Rotational striation pitch and the remelting threshold

Premises

(a) A crystal turns about its axis at constant angular speed ω > 0 and is withdrawn at constant speed v₀ > 0 from a melt of fixed level. The laboratory coordinates are r, θ, z, with z along the axis pointing into the melt and θ increasing in the sense of rotation.

(b) The temperature field is prescribed and steady in the laboratory. The interface coincides with the isotherm at the melting temperature Tₘ, a continuously differentiable surface z = h(r, θ).

(c) The dopant content of the solid is a continuous, strictly monotonic function of the growth rate at the moment when that solid last froze.

Lengths and growth rates are measured along the axis at fixed r. The argument r is omitted, and a prime means ∂/∂θ.

Statement

For any such isotherm, the line of the crystal that has azimuth φ at time t = 0 grows at the rate

v(t) = v₀ + ω h′(ωt + φ).  (1)

The dopant pattern along this line repeats after the distance

λ = 2πv₀/ω,  (2)

whether or not solid remelts. Remelting, meaning v < 0 during part of each turn, occurs if and only if

ωM > v₀, where M is the maximum of −h′ over θ.  (3)

The smallest model has a single angular harmonic: a temperature variation of amplitude ΔT around the circle of radius r, in a uniform axial gradient G > 0. Then

v(t) = v₀[1 + α cos(ωt + φ)], with α = ωΔT/(Gv₀).  (4)

There is one striation per turn, so the pitch is λ. Remelting sets in at α = 1, that is at

ωΔT = Gv₀.  (5)

For α > 1 the interface retreats during a fraction f of each turn and by a distance D, where

f = β/π, D = (λ/π)(tan β − β), β = arccos(1/α).  (6)

Proof of the general statement

The coordinate x = z + v₀t is fixed in the crystal. The chosen line stands at the laboratory azimuth s = ωt + φ, so by (b) it ends at

X(t) = v₀t + h(ωt + φ).  (7)

Differentiation gives (1). The least value of (1) is v₀ − ωM, which gives (3).

In one period P = 2π/ω the function h returns to its value, so X(t + P) = X(t) + λ with λ = v₀P. The solid finally found at x froze at the last time the interface passed x. The last passage through x + λ therefore comes one period after the last passage through x. By (1) the growth rates at these two times are equal, and by (c) so are the dopant contents. This proves (2) without any condition on the sign of v.

Written in terms of s, equation (7) reads X = (v₀/ω)(s − φ) + h(s). A feature laid down at a given phase s is thus displaced by −v₀φ/ω on the line of azimuth φ. On a cylinder of fixed r the striations are helices of pitch λ, and the patterns on opposite sides of the axis are offset by λ/2.

The one-harmonic model

Take a field that is symmetric about a thermal axis lying parallel to the rotation axis, at distance d from it in the direction θ = π/2. With ρ the distance from the thermal axis and b > 0 a constant, let

T = Tₘ + Gz + bρ², where ρ² = r² + d² − 2rd sin θ.

The part that depends on θ is −ΔT sin θ, with

ΔT = 2bdr.  (8)

No expansion in d is involved. Setting T = Tₘ gives

h = −b(r² + d²)/G + a sin θ, with a = ΔT/G.

Hence h′ = a cos θ and M = a, and equations (1) and (3) become (4) and (5). Because ΔT is proportional to r, the parameter α can be written

α = r/r₀, with r₀ = Gv₀/(2bdω).  (9)

The core r ≤ r₀ grows without remelting, and any part of the crystal outside it remelts once per turn.

Melt-back and the surviving solid

Measure the interface position in units of v₀/ω = λ/(2π) and drop an additive constant. Equation (7) becomes

ξ(s) = s + α sin s, with dξ/ds = 1 + α cos s = v/v₀.

For α ≤ 1 the function ξ increases throughout, and all solid survives. The recorded growth rate varies continuously between v₀(1 − α) and v₀(1 + α), with one minimum in each length λ.

For α > 1 the rate is negative between s = π − β and s = π + β, where cos β = 1/α. This interval has length 2β, so f = β/π. The retreat is

ξ(π − β) − ξ(π + β) = 2α sin β − 2β = 2(tan β − β),

and multiplication by λ/(2π) completes the proof of (6). As β → 0, the leading terms are tan β − β ≈ β³/3 and α − 1 ≈ β²/2. Just above threshold the retreat therefore grows as

D ≈ (2√2/3)(λ/π)(α − 1)^(3/2).

Now follow one advance, from the minimum of ξ at s = β − π to the maximum at s = π − β. The next retreat removes everything beyond ξ(π + β), and each later minimum lies a further 2π ahead. The surviving solid is thus that grown between s = β − π and the phase s₁ defined by

s₁ + α sin s₁ = π + β − tan β, with β − π < s₁ < π − β.  (10)

The root exists and is unique, because ξ increases on this interval from a value below the right side to a value above it. The surviving layer has the scaled thickness ξ(π + β) − ξ(β − π) = 2π, which is λ.

At the end of the layer, solid grown at the rate v₁ = v₀(1 + α cos s₁) > 0 adjoins solid whose growth restarted from v = 0. By (c) the dopant content jumps there, once in each length λ. The least period of the pattern is therefore λ on both sides of the threshold, and crossing the threshold turns a continuous profile into one with jumps.

Numbers for a germanium crystal at 30 rpm

Assume a crystal radius R = 20 mm, a pull speed v₀ = 20 µm/s, a gradient G = 30 K/cm, a radial coefficient b = 1 K/cm² and an offset d = 0.1 mm. These are model parameters, and the results are the model's. The melting temperature cancels, and no other material constant enters.

The angular speed is ω = 3.14 rad/s and the period is 2 s. The pitch is λ = 40 µm. Remelting begins at ΔT = Gv₀/ω = 19.1 mK, which corresponds to an isotherm amplitude a = λ/(2π) = 6.37 µm and is reached at r₀ = 9.55 mm.

r (mm) | ΔT (mK) | α | least v (µm/s) | f | D (µm)
5 | 10 | 0.524 | 9.53 | 0 | 0
10 | 20 | 1.05 | −0.944 | 0.0959 | 0.121
15 | 30 | 1.57 | −11.4 | 0.280 | 4.21
20 | 40 | 2.09 | −21.9 | 0.342 | 9.77

At the rim each turn adds 49.8 µm of solid and removes 9.77 µm. Equation (10) gives s₁ = 0.830 rad, so the recorded growth rate jumps from v₁ = 48.3 µm/s to zero at each remelt boundary.

The plot below shows the interface position (λ/2π)ξ against the phase s for this crystal at r = 5 mm, at the threshold radius r₀ = 9.55 mm and at the rim. All three curves advance by λ = 40 µm per turn, but the first rises throughout, the second halts for an instant and the third turns back. The horizontal lines, D = 9.77 µm apart, bound one retreat at the rim, which removes all the solid grown since the phase s₁.

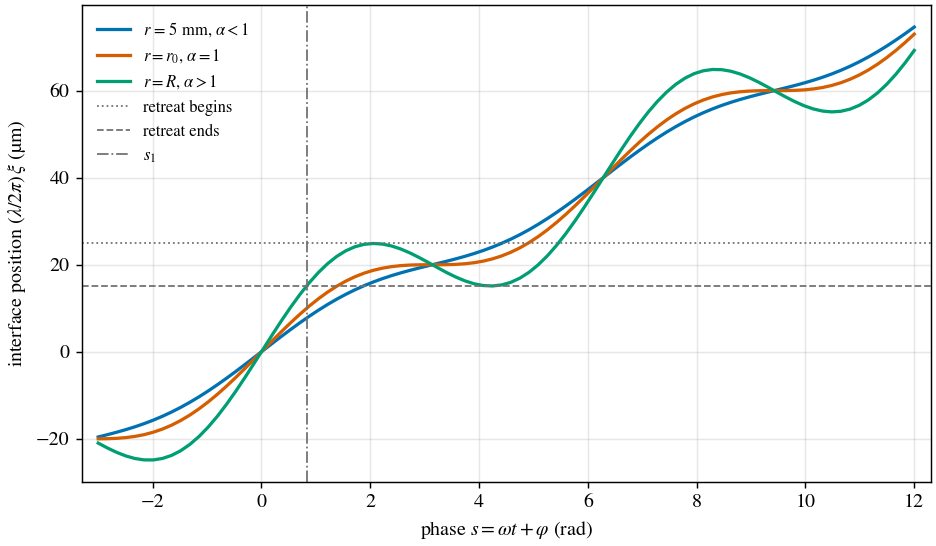

The whole cross-section is free of remelting when r₀ ≥ R. With the other parameters fixed, this requires an offset of at most 47.7 µm, or a rotation rate of at most 14.3 rpm. At that rotation rate the pitch is 83.8 µm.

Comparison with the general statement

The pitch (2) does not contain h, so the one-harmonic model gives the general repeat distance. The threshold (3) depends on M, the maximum of −h′ around the circle, which further harmonics can change. Add a second one, so that the angular part of h is a[sin θ + (ε/2) sin 2θ], and keep α = ωa/v₀. With u = cos θ,

h′/a = u + ε(2u² − 1).

For |ε| ≤ 1/4 the derivative 1 + 4εu is non-negative on −1 ≤ u ≤ 1. The minimum then lies at u = −1, so M = a(1 − ε) and the threshold is

α = 1/(1 − ε).  (11)

For ε = 1/4 this is 4/3, and for ε = −1/4 it is 4/5. In the example, the critical first-harmonic amplitude moves from 19.1 mK to 25.5 mK and 15.3 mK respectively, while the pattern still repeats after 40 µm.

The threshold cannot be raised without limit. Let a general h have a first harmonic of amplitude a, and choose the origin of θ so that this harmonic is a sin θ. The function h′ + M is non-negative and has mean value M. Integrating over one turn,

a = (1/π) ∫ (h′ + M) cos θ dθ ≤ (1/π) ∫ (h′ + M) dθ = 2M.

Thus M ≥ a/2, and by (3) remelting occurs for every isotherm shape with α > 2. The rim of the model crystal has α = 2.09, so it remelts whatever higher harmonics are added to the isotherm height h.